# Coulomb-limited hole mobility from the departure from universality

Without Coulomb scattering, hole mobility in the modelled silicon inversion layers depends on effective field alone (dashed curve, Fig. 1b). The drop from this curve to the orange one therefore yields the Coulomb-limited mobility $\mu_C$, which is not drawn. Since the model adds inverse mobilities, itself an approximation,

$$\frac{1}{\mu_C}=\frac{1}{\mu_{\text{orange}}}-\frac{1}{\mu_{\text{dashed}}}.$$

Readings along the dotted line give $\mu_C$ between 700 and 800 cm²/(V s) for the heavily doped body.

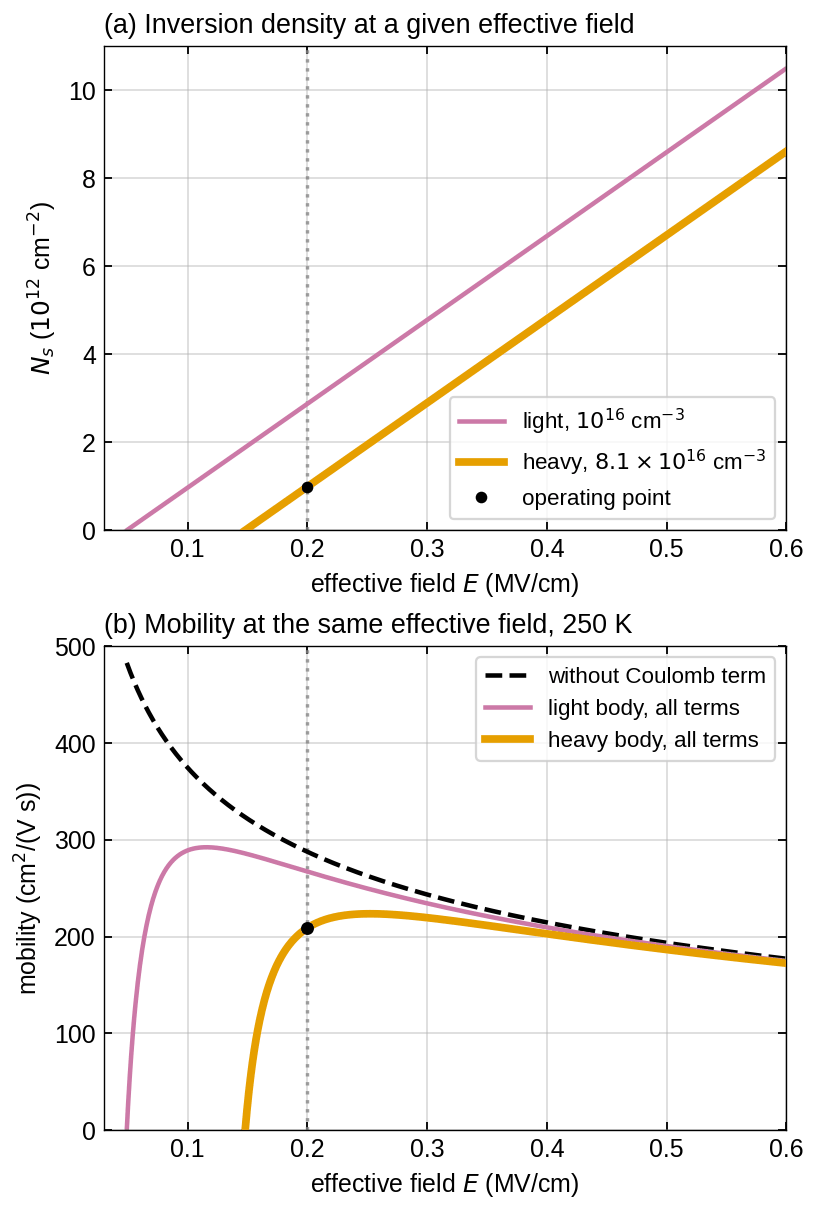

**Figure 1.** Calculated (a) hole density $N_s$ and (b) mobility against effective field at 250 K, for two body dopings. Dotted line: field at the operating point (black dots). Mobility terms are empirical power laws with illustrative prefactors.

In the model, $\mu_C$ is proportional to $N_s$, representing screening, and inversely proportional to a weighted sum of dopant and interface charge. Both bodies carry the same interface charge, so 8.1 times the doping raises that sum only 1.7-fold. The hole densities at the dotted line in Fig. 1a differ by a larger factor. Multiplying the two factors makes $\mu_C$ about five times higher in the light body, consistent with the pink curve's small departure from the dashed one. Lost screening thus outweighs the added scattering charge.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
